\section*{N\'eel surface anisotropy of fcc films}

\subsection*{Statement}

An fcc crystal with cubic lattice constant $a$ is uniformly magnetized along the unit vector $\mathbf m$. Each nearest-neighbour pair, counted once, has the energy
\begin{equation}
w = L\cos^2\psi = L\,(\mathbf m\cdot\mathbf u)^2 ,
\label{eq:pair}
\end{equation}
where $\mathbf u$ is the unit vector along the bond and $\psi$ the angle between $\mathbf m$ and $\mathbf u$. The surface is ideal: it is flat and fully occupied, the atoms keep their bulk positions, and $L$ is the same for all bonds. Let $\mathbf n$ be the outward surface normal and $\theta$ the angle between $\mathbf m$ and $\mathbf n$. Then the surface energy per area is a constant plus $K_s\sin^2\theta$, with
\begin{equation}
K_s^{(001)}=\frac{L}{a^2},\qquad
K_s^{(111)}=\frac{\sqrt3\,L}{a^2}
\qquad\text{per surface.}
\label{eq:result}
\end{equation}
For $L>0$ the surface term is lowest at $\theta=0$, so it favours magnetization along the normal. For $L<0$ it favours the surface plane.

The proof is given in Problems 1 to 4. Problem 5 confirms the (111) result by a direct count of the bonds in a film, and Problem 6 applies it to a model Co(111) film.

\subsection*{Problem 1: the bulk is isotropic}

Show that the twelve bonds of a bulk atom satisfy
\begin{equation}
\sum_{\text{12 bonds}}(\mathbf m\cdot\mathbf u)^2=4
\label{eq:bulk}
\end{equation}
for every direction of $\mathbf m$.

\paragraph{Solution.}
The bond directions are $(\pm1,\pm1,0)/\sqrt2$, $(\pm1,0,\pm1)/\sqrt2$ and $(0,\pm1,\pm1)/\sqrt2$. In the first group of four the cross terms $m_xm_y$ cancel, which leaves
\begin{equation}
\tfrac12\sum_{\pm,\pm}(\pm m_x\pm m_y)^2=2(m_x^2+m_y^2).
\end{equation}
The other two groups give $2(m_x^2+m_z^2)$ and $2(m_y^2+m_z^2)$. The total is $4(m_x^2+m_y^2+m_z^2)=4$. The pair energy (\ref{eq:pair}) therefore produces no anisotropy in the undistorted bulk.

\subsection*{Problem 2: surface energy from missing bonds}

Show that for (001) and (111) surfaces the energy per area, measured from that of the same number of bulk atoms, is
\begin{equation}
\sigma(\mathbf m)=-\frac{L}{2A}\sum_{\text{missing}}(\mathbf m\cdot\mathbf u)^2 .
\label{eq:sigma}
\end{equation}
The sum runs over the missing bonds of one atom in the outermost layer, and $A$ is the surface area per atom of that layer:
\begin{equation}
A_{001}=\frac{a^2}{2},\qquad A_{111}=\frac{\sqrt3\,a^2}{4}.
\label{eq:area}
\end{equation}

\paragraph{Solution.}
Assign half of each bond energy to each of its two atoms. By (\ref{eq:bulk}) a bulk atom then carries $\tfrac12\cdot4L=2L$. An atom with missing bonds carries
\begin{equation}
2L-\frac L2\sum_{\text{missing}}(\mathbf m\cdot\mathbf u)^2 .
\end{equation}

The atoms sit at $(a/2)(i,j,k)$ with integers $i,j,k$ whose sum is even. Their height along $[001]$ is $ka/2$, so the layer spacing is $d_{001}=a/2$. Along $[111]$ the height is $(i+j+k)a/(2\sqrt3)$ with an even sum, so $d_{111}=a/\sqrt3$. A nearest-neighbour bond changes $k$ by $0$ or $\pm1$ and $i+j+k$ by $0$ or $\pm2$. It thus stays within a layer or leads to the adjacent one, and the surface removes bonds from the outermost layer alone. Dividing the energy change of one such atom by $A$ gives (\ref{eq:sigma}).

The cubic cell of volume $a^3$ holds four atoms, so $A\,d=a^3/4$. Inserting the two spacings gives (\ref{eq:area}).

\subsection*{Problem 3: the (001) surface}

Show that $K_s^{(001)}=L/a^2$.

\paragraph{Solution.}
With $\mathbf n=(0,0,1)$ the missing bonds are $(\pm1,0,1)/\sqrt2$ and $(0,\pm1,1)/\sqrt2$. Their sum is
\begin{equation}
\tfrac12\left[2m_x^2+2m_z^2+2m_y^2+2m_z^2\right]
=1+m_z^2=2-\sin^2\theta .
\end{equation}
Equation (\ref{eq:sigma}) with $A=a^2/2$ gives
\begin{equation}
\sigma=-\frac{L}{a^2}\left(2-\sin^2\theta\right)
=-\frac{2L}{a^2}+\frac{L}{a^2}\sin^2\theta ,
\end{equation}
and the coefficient of $\sin^2\theta$ is $K_s^{(001)}$.

\subsection*{Problem 4: the (111) surface}

Show that $K_s^{(111)}=\sqrt3\,L/a^2$.

\paragraph{Solution.}
With $\mathbf n=(1,1,1)/\sqrt3$ the missing bonds are those with $\mathbf u\cdot\mathbf n>0$, namely $(1,1,0)/\sqrt2$, $(1,0,1)/\sqrt2$ and $(0,1,1)/\sqrt2$. Let $q=m_xm_y+m_ym_z+m_zm_x$. Then
\begin{equation}
\sum_{\text{missing}}(\mathbf m\cdot\mathbf u)^2=1+q .
\end{equation}
The angle to the normal enters through
\begin{equation}
\cos^2\theta=\tfrac13(m_x+m_y+m_z)^2=\tfrac13(1+2q),
\qquad q=1-\tfrac32\sin^2\theta .
\label{eq:q}
\end{equation}
The sum is therefore $2-\tfrac32\sin^2\theta$, independent of the azimuth of $\mathbf m$. With $A=\sqrt3\,a^2/4$,
\begin{equation}
\sigma=-\frac{2L}{\sqrt3\,a^2}\left(2-\tfrac32\sin^2\theta\right)
=-\frac{4L}{\sqrt3\,a^2}+\frac{\sqrt3\,L}{a^2}\sin^2\theta .
\end{equation}
Per surface atom the anisotropy is $3L/4$, against $L/2$ for (001). The ratio $3/2$ of these energies, times the ratio $2/\sqrt3$ of the areas per atom, gives the factor $\sqrt3$ between the two results in (\ref{eq:result}).

\subsection*{Problem 5: a (111) film of $N$ layers}

Show by counting the bonds that are present that a free-standing film of $N\ge1$ layers has the pair energy per area
\begin{equation}
\frac{E_N}{S}=\text{const}+2K_s^{(111)}\sin^2\theta ,
\label{eq:film}
\end{equation}
where $S$ is the film area.

\paragraph{Solution.}
Each atom has six neighbours in its own layer. Since each bond is shared by two atoms, this makes three bonds per atom, along $(1,-1,0)/\sqrt2$, $(0,1,-1)/\sqrt2$ and $(1,0,-1)/\sqrt2$. With (\ref{eq:q}) their sum is
\begin{equation}
\sum_{\text{in layer}}(\mathbf m\cdot\mathbf u)^2=1-q=\tfrac32\sin^2\theta .
\end{equation}
Between two adjacent layers there are three bonds per atom of one layer, with the sum $1+q=2-\tfrac32\sin^2\theta$. The film has $N$ layers and $N-1$ gaps between them, so the energy per area $A_{111}$ is
\begin{equation}
L\left[N\,\tfrac32\sin^2\theta+(N-1)\left(2-\tfrac32\sin^2\theta\right)\right]
=L\left[2(N-1)+\tfrac32\sin^2\theta\right].
\end{equation}
The anisotropic part does not depend on $N$. Divided by $A_{111}=\sqrt3\,a^2/4$, its coefficient is $2\sqrt3\,L/a^2=2K_s^{(111)}$: one $K_s$ for each surface.

\subsection*{Problem 6: application to a model fcc Co(111) film}

A free-standing, laterally infinite fcc Co(111) film is modelled with the assumed values $a=0.35$~nm, $L=0.2$~meV and magnetic polarization $J_s=1.8$~T. The coefficient $L$ excludes the dipolar interaction, which enters through the magnetostatic energy of a uniformly polarized film of thickness $Nd_{111}$. Show that the total energy per area is a constant plus $K_A\sin^2\theta$, with
\begin{equation}
K_A(N)=\frac{2\sqrt3\,L}{a^2}-\frac{Na}{\sqrt3}\,\frac{J_s^2}{2\mu_0},
\label{eq:KA}
\end{equation}
and that the normal is the easy axis for
\begin{equation}
N<N^*=\frac{12\,\mu_0L}{a^3J_s^2}.
\label{eq:Nstar}
\end{equation}
Find the largest number of layers with perpendicular magnetization.

\paragraph{Solution.}
In the convention $\mathbf B=\mu_0\mathbf H+\mathbf J$, no applied field is present and the field outside the film vanishes. Continuity of the normal component of $\mathbf B$ gives $\mu_0H_n+J_s\cos\theta=0$ inside, while the tangential component of $\mathbf H$ is zero. The magnetostatic energy density is
\begin{equation}
-\tfrac12\,\mathbf J\cdot\mathbf H=\frac{J_s^2}{2\mu_0}\cos^2\theta
=\frac{J_s^2}{2\mu_0}\left(1-\sin^2\theta\right).
\end{equation}
Multiplying by the thickness $Na/\sqrt3$ and adding (\ref{eq:film}) gives (\ref{eq:KA}). The energy is lowest at $\theta=0$ if $K_A>0$ and at $\theta=\pi/2$ if $K_A<0$. Setting $K_A=0$ and solving for $N$ gives (\ref{eq:Nstar}).

For the assumed values,
\begin{equation}
K_s^{(111)}=2.83\ \text{meV/nm}^2,\qquad
\frac{J_s^2}{2\mu_0}=8.05\ \text{meV/nm}^3,\qquad
N^*=3.48.
\end{equation}
The coefficients on either side of the threshold are:

\begin{center}
\begin{tabular}{ccc}
$N$ & $K_A$ (meV/nm$^2$) & lowest energy \\
\hline
2 & $2.40$ & along the normal \\
3 & $0.778$ & along the normal \\
4 & $-0.848$ & in the plane \\
5 & $-2.47$ & in the plane
\end{tabular}
\end{center}

The model film is magnetized perpendicular to its plane up to three layers, a thickness of 0.606~nm. From the fourth layer on, the magnetostatic term exceeds the anisotropy of the two surfaces and the magnetization lies in the plane.

The anisotropy $2K_s^{(111)}$ of the two surfaces is compared with the magnetostatic term $Nd_{111}J_s^2/(2\mu_0)$ as a function of $N$, for fixed $a=0.35$~nm, $L=0.2$~meV and $J_s=1.8$~T. The surface contribution stays constant while the magnetostatic one grows in proportion to $N$, and the two lines cross at $N^*=3.48$, between three and four layers. The lines are drawn for continuous $N$, but only integer values correspond to films.

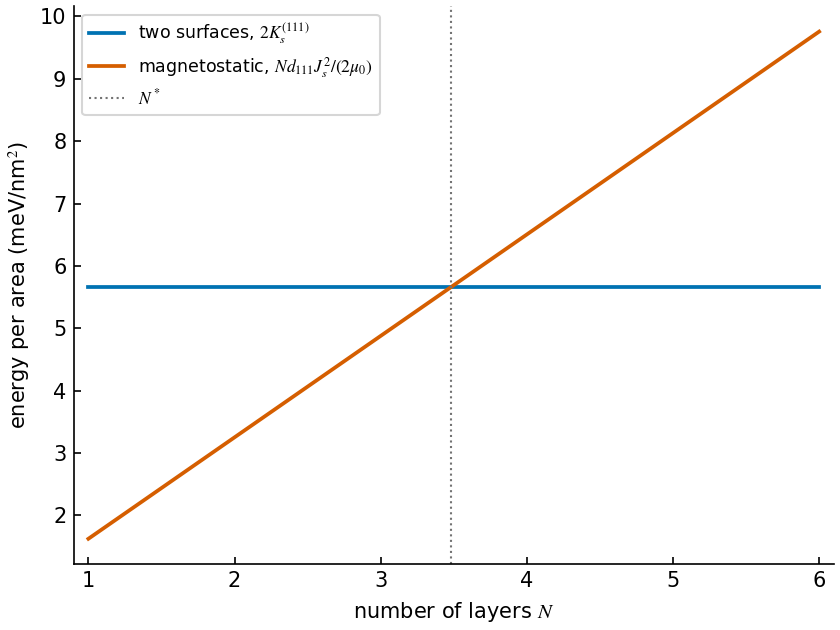

